BIAS ERROR OF COUPLING EXTRACTION FROM SUBTHRESHOLD SWINGS

The control-gate coupling of a floating-gate cell is the derivative α = dV_F/dV_C of the floating-gate potential V_F with respect to the control-gate voltage V_C, at fixed floating-gate charge. It can be extracted by dividing the subthreshold swing of a dummy transistor, whose floating gate is contacted, by the subthreshold swing of the cell. This appendix derives what that ratio measures in a silicon-on-insulator cell with a depleted body, and by how much it exceeds the coupling that holds in strong inversion.

1. Premises and conventions

The cell is an n-channel device. From top to bottom it consists of control gate, interpoly dielectric, floating gate, tunnel oxide, silicon body, buried oxide and conducting substrate. All potentials are referred to the source. Capacitances are those of the whole cell, and all of them are positive and finite:

C_PP: control gate to floating gate.
C_p: floating gate to all other electrodes held at fixed potential, among them source and drain.
C_ox: floating gate to the front surface of the body, through the tunnel oxide.
C_Si = ε_Si A/t_Si: the depleted body, with channel area A, thickness t_Si and permittivity ε_Si.
C_BOX = ε_BOX A/t_BOX: the buried oxide.

The derivation uses these premises.

(P1) The floating gate is an equipotential conductor, and its charge Q_F is constant during a sweep.
(P2) Under the gate the fields in the tunnel oxide, body and buried oxide are one-dimensional. The drain bias is small and fixed, so that the potential is taken as uniform along the channel.
(P3) The body is depleted throughout its thickness: its volume charge density is −qN_A, with a uniform and fixed acceptor density N_A. The mobile electrons form a sheet at the front surface.
(P4) The magnitude Q_i of the mobile charge is a smooth, increasing function of the front surface potential ψ.
(P5) Charges at the two silicon surfaces other than Q_i are fixed. The substrate is an equipotential at fixed voltage V_B.
(P6) The dummy transistor is matched: it has the same tunnel oxide, body, buried oxide, drain bias and substrate bias, and its drain current I is the same smooth, increasing function of ψ as in the cell, with dI/dψ > 0. Its gate voltage V_G is applied directly to the electrode that is floating in the cell.

The swing of a device is S = dV/d(log₁₀ I), where V is the voltage on its driven gate. S_D denotes the dummy and S_C the cell, both taken at the same current.

2. Capacitance of the depleted body

Let x run from the front surface, x = 0, to the back surface, x = t_Si. By (P3) the potential φ(x) obeys Poisson's equation

φ″(x) = qN_A/ε_Si.

With the boundary values φ(0) = ψ and φ(t_Si) = ψ_b, its solution is

φ(x) = ψ + (ψ_b − ψ)x/t_Si + (qN_A/2ε_Si) x(x − t_Si).

The second derivative of the last term gives the required right-hand side, and that term vanishes at both surfaces. The displacement field, counted positive towards the substrate, is D = −ε_Si φ′. Multiplied by A, its values at the two surfaces are

A D(0) = C_Si(ψ − ψ_b) + qN_A t_Si A/2,
A D(t_Si) = C_Si(ψ − ψ_b) − qN_A t_Si A/2.

The displacement in the buried oxide, multiplied by A, is C_BOX(ψ_b − V_B) up to a constant from the work functions. By Gauss's law it differs from A D(t_Si) by the fixed charge at the back surface. In a small change of bias all the constants drop out:

C_Si(dψ − dψ_b) = C_BOX dψ_b.

Hence

dψ_b = [C_Si/(C_Si + C_BOX)] dψ.

Inserting this in the change of A D(0) gives

d[A D(0)] = C_Si(dψ − dψ_b) = C_d dψ,

C_d = C_Si C_BOX/(C_Si + C_BOX).   (1)

The depletion capacitance seen from the front surface is therefore the series combination of body and buried oxide. The acceptor density has cancelled, because the depleted charge of the whole body cannot change. C_d is consequently independent of ψ.

3. Front surface potential

The displacement in the tunnel oxide, multiplied by A, is C_ox(V_F − ψ − Φ), where the constant Φ contains the work-function difference. This flux ends partly on the mobile electrons and partly continues into the body. Gauss's law at the front surface reads

C_ox(V_F − ψ − Φ) = Q_i(ψ) + A D(0) − Q_f,

where Q_f is the fixed charge at that surface. Define the mobile-charge capacitance C_i = dQ_i/dψ, which is positive by (P4), and the total surface capacitance

C_s = C_d + C_i.

Differentiation gives

C_ox(dV_F − dψ) = C_s dψ,   (2)

and therefore

dψ = [C_ox/(C_ox + C_s)] dV_F.   (3)

In the dummy transistor V_G takes the place of V_F, and equations (2) and (3) hold unchanged. C_p does not enter there: the voltage source on the gate supplies whatever charge the parasitic capacitance takes up.

4. Coupling of the floating gate

The charge on the floating gate is the sum of the charges on its capacitors:

Q_F = C_PP(V_F − V_C) + Σ_k C_k(V_F − V_k) + C_ox(V_F − ψ − Φ).

The sum runs over the fixed electrodes, so Σ_k C_k = C_p, and constant work-function offsets are absorbed in the V_k. With dQ_F = 0 and dV_k = 0,

C_PP(dV_C − dV_F) = C_p dV_F + C_ox(dV_F − dψ).

Equation (3) turns the last term into

C_ox(dV_F − dψ) = C_ox[1 − C_ox/(C_ox + C_s)] dV_F = [C_ox C_s/(C_ox + C_s)] dV_F.

The channel thus loads the floating gate with the tunnel-oxide capacitance in series with the surface capacitance. Collecting the terms in dV_F yields

α(C_s) = dV_F/dV_C = C_PP/[C_PP + C_p + C_ox C_s/(C_ox + C_s)].   (4)

The stored charge Q_F does not appear. Programming the cell shifts the value of V_C at which a given ψ is reached, but it leaves the coupling at that ψ unchanged.

5. What the swing ratio measures

By (P6) equal currents imply equal ψ. Section 3 then assigns the same voltage to the contacted gate of the dummy and to the floating gate of the cell, V_G = V_F, and the same derivative with respect to ψ. Write ℓ = d(log₁₀ I)/dψ, which is the same number for both devices. Then

S_D = (dV_F/dψ)/ℓ,
S_C = (dV_C/dψ)/ℓ = (dV_C/dV_F)(dV_F/dψ)/ℓ.

Division gives

S_D/S_C = dV_F/dV_C = α(C_s).   (5)

The form of the current law has cancelled. The ratio is the coupling at the surface capacitance that prevails at the chosen current.

Subthreshold operation is the limit C_i → 0, in which C_s → C_d. The extracted coupling becomes

α_S = C_PP/[C_PP + C_p + C_ox C_d/(C_ox + C_d)].   (6)

Because C_d in equation (1) does not depend on ψ, α_S is the same at every current within this limit.

Strong inversion is the limit C_i → ∞. Equation (3) then gives dψ = 0: the inversion layer holds the front surface potential, and the series combination in equation (4) tends to C_ox. The coupling becomes

α_I = C_PP/(C_PP + C_p + C_ox).   (7)

6. Sign and size of the bias

The two denominators differ by

C_ox − C_ox C_d/(C_ox + C_d) = C_ox²/(C_ox + C_d).   (8)

This is positive for every finite C_d, so α_S > α_I. The swing ratio overestimates the strong-inversion coupling, and the overestimate vanishes in the limit C_d → ∞. Since C_d > 0, equation (6) also gives an upper bound, and together

α_I < α_S < C_PP/(C_PP + C_p).

Define the relative bias b = α_S/α_I − 1. It is the difference (8) divided by the denominator of equation (6):

b = [C_ox²/(C_ox + C_d)]/[C_PP + C_p + C_ox C_d/(C_ox + C_d)].

Multiplying numerator and denominator by C_ox + C_d gives

b = C_ox²/[(C_PP + C_p)(C_ox + C_d) + C_ox C_d].   (9)

Its derivative with respect to C_d is

db/dC_d = −C_ox²(C_PP + C_p + C_ox)/[(C_PP + C_p)(C_ox + C_d) + C_ox C_d]² < 0.

A smaller depletion capacitance therefore produces a larger bias. The layer stack limits C_d through equation (1), which implies 0 < C_d < C_BOX. Since b decreases with C_d,

C_ox²/[(C_PP + C_p)(C_ox + C_BOX) + C_ox C_BOX] < b < C_ox/(C_PP + C_p).   (10)

The lower bound is approached when the body is thinned at fixed buried oxide, since then C_Si → ∞ and C_d → C_BOX. Thinning the body reduces the bias but cannot remove it. The upper bound is approached when the buried oxide is thickened, since then C_BOX → 0 and C_d → 0.

7. Swings taken over a finite current window

A swing is often defined by two currents I₁ < I₂ instead of a derivative. Let ΔV_F and ΔV_C be the corresponding changes of the two gate voltages. The factor Δ(log₁₀ I) is common to both mean swings, so their ratio is

ΔV_F/ΔV_C = (1/ΔV_C) ∫ α dV_C,

with the integral taken over the window. This is the average of α with respect to control-gate voltage. At each point of the window C_s is finite and larger than C_d. Equation (4) decreases with C_s, because the series combination increases with C_s. Each value of α in the average therefore lies between α_I and α_S, and so does the average. Choosing a finite window does not change the sign of the bias.

8. Correction from the same two swings

The bias can be removed if the ratio r = C_ox/C_PP is known. One further premise is needed.

(P7) The mobile charge follows Boltzmann statistics, Q_i = Q₀ exp(ψ/V_T), with V_T = k_B T/q and constant Q₀, and the current is proportional to Q_i.

Then d(ln I)/dψ = 1/V_T, hence ℓ = 1/(V_T ln 10). With S₀ = V_T ln 10, equation (3) gives the subthreshold swing of the dummy,

S_D = S₀(1 + C_d/C_ox).   (11)

From equations (6), (7) and (8),

1/α_I − 1/α_S = C_ox²/[C_PP(C_ox + C_d)] = r/(1 + C_d/C_ox) = r S₀/S_D.

Since 1/α_S = S_C/S_D, it follows that

α_I = S_D/(S_C + r S₀).   (12)

The correction is an additional term r S₀ in the denominator. Neither C_p nor C_d has to be known separately. Differentiating the logarithm of equation (12) at fixed swings gives

dα_I/α_I = −[r S₀/(S_C + r S₀)] dr/r.

The factor in brackets is less than 1, so a small relative error of r enters the corrected coupling with reduced weight and opposite sign.

Premise (P7) also fixes the mobile-charge capacitance at a given electron sheet density N_i. From Q_i = qN_iA one obtains

C_i = Q_i/V_T = qN_iA/V_T.   (13)

Inserted in equation (4), this gives the coupling at finite carrier density, and so measures how closely a chosen operating point approaches either limit.

9. Numerical illustration

Consider a model cell at T = 300 K with a tunnel oxide of 8 nm, an interpoly dielectric of 12 nm, a depleted silicon body of 20 nm and a buried oxide of 25 nm. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). All three insulators have an assumed relative permittivity of 4. The interpoly capacitor has an assumed area of 3 times the channel area, and the parasitic capacitance is assumed to be C_p = 0.3 C_ox. The results below are those of this model.

Dividing every capacitance by C_ox removes the channel area:

C_PP/C_ox = 2
C_Si/C_ox = 1.17
C_BOX/C_ox = 0.320

Equation (1) gives C_d/C_ox = 0.251. The tunnel oxide in series with C_d then loads the floating gate with 0.201 C_ox in the subthreshold limit, compared with the full C_ox in strong inversion.

The thermal factor is S₀ = 59.5 mV per decade. Equation (11) gives a dummy swing S_D = 74.5 mV per decade, and equations (5) and (6) give a cell swing S_C = 93.1 mV per decade. The two couplings are

from the swing ratio: α_S = 0.800
in strong inversion: α_I = 0.606

The relative bias is b = 32.0 %. By equation (10), with the buried oxide and the other capacitances held fixed, thinning the body can lower it no further than towards 29.8 %. Thickening the buried oxide raises it towards 43.5 %.

For a control-gate step of 1 V in strong inversion, the swing ratio predicts a floating-gate step of 800 mV, whereas equation (7) gives 606 mV. The predicted step is too large by 194 mV.

The correction uses r = C_ox/C_PP = 0.500. The added term is r S₀ = 29.8 mV per decade, and equation (12) returns α_I = 0.606, in agreement with equation (7).

The two limits can be compared with finite carrier densities through equation (13). At an assumed sheet density of 10⁹ cm⁻² the coupling is 0.797, and at an assumed 10¹³ cm⁻² it is 0.607. The first differs from α_S, and the second from α_I, by less than one percent. In this model the gap between the two extracted couplings is thus the difference between a surface potential that follows the floating gate and one that is held by the inversion layer.

At what carrier density does the coupling leave its subthreshold value and approach that of strong inversion? The figure shows α from equations (4) and (13) against N_i for the model cell, with the temperature fixed at 300 K, the tunnel oxide at 8 nm, the body at 20 nm, the buried oxide at 25 nm and the other capacitances as above. The coupling falls steadily from α_S towards α_I and is about halfway between them where C_i = C_ox, at N_i = 7.1 × 10¹⁰ cm⁻².

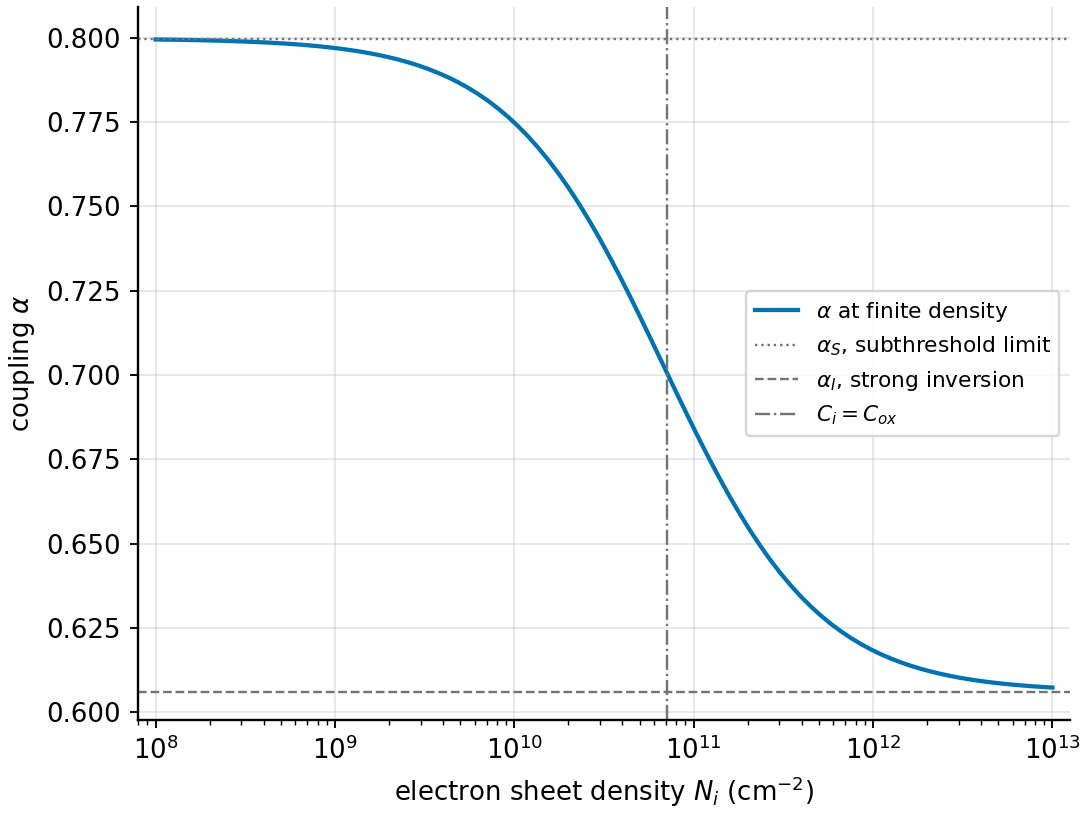

